Connect an ohmmeter across one edge of a resistor network, leaving everything else in place. Part of the test current takes that edge directly; the rest makes a detour. The direct part is $r_e/R_e$, where $r_e$ is the reading and $R_e$ the edge's own resistance. Ines and Tom are looking at these fractions, calculated for ideal resistors, with one test per edge.

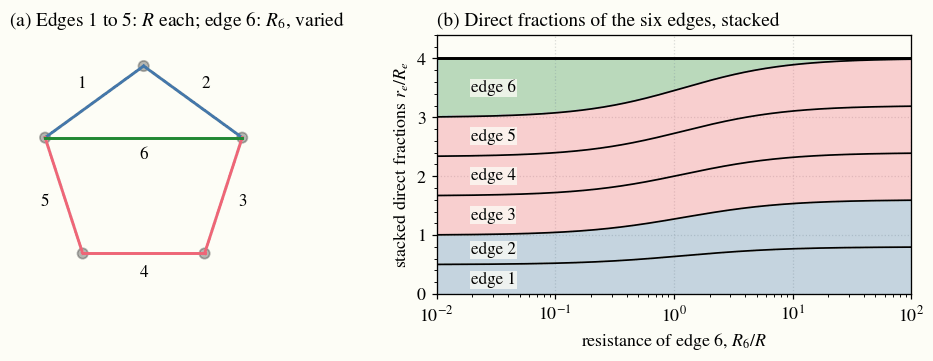

**Tom:** As edge 6 becomes more resistive, its green band loses almost a whole unit. Most of that goes to the red edges. There are three of them against two blue ones, and the line on top of the red bands climbs the most.

**Ines:** I'd say the blue pair gets more.

**Tom:** But the top line of edge 1 rises by only 0.3, and that of edge 5 by nearly 1.

**Ines:** The line above edge 5 carries the gains of everything stacked below it. Look at the border between blue and red instead. It starts near 1 and ends near 1.6, so the two blue edges together gain 0.6. Only about 0.4 is left for the three red ones.

**Tom:** All right, the border settles it. But why should fewer edges gain more?

**Ines:** Compare their detours. At the far left, edge 6 is almost a short circuit. The detour around edge 1 is then just edge 2, so $R$ competes with $R$ and half the current goes direct. Around edge 3 the detour is edges 4 and 5, or $2R$, which gives a fraction of 2/3. At the far right, edge 6 hardly conducts. Every other edge sits in a ring of five with a detour of $4R$, and its fraction is 4/5. The blue edges had the better shortcut, so they lose more by its removal.

**Tom:** And the flat top at 4? Shares of a current have to add up to something fixed, surely.

**Ines:** Shares of *one* current add up to 1. These come from six separate tests, and nothing has been rescaled. Your left end gives $2\times\tfrac12+3\times\tfrac23+1=4$, the right end $5\times\tfrac45+0=4$. The 4 counts the independent voltage differences among five nodes, and no choice of resistances changes that count.

**Tom:** So the six ohmmeter readings also have a fixed sum?

**Ines:** No, only the ratios do. With edge 6 close to a short, the readings add up to about $3R$. With edge 6 nearly open, the five ring edges alone give about $4R$.

**Tom:** Then can I read off the detour around edge 6 itself? Its current should split evenly when $R_6$ equals that detour.

**Ines:** Yes: find where the green band is half a unit thick, with its lower edge at 3.5.

**Tom:** Just to the right of $R_6/R=1$.

**Ines:** As it should be. The detour is $2R$ in parallel with $3R$, which is $1.2R$.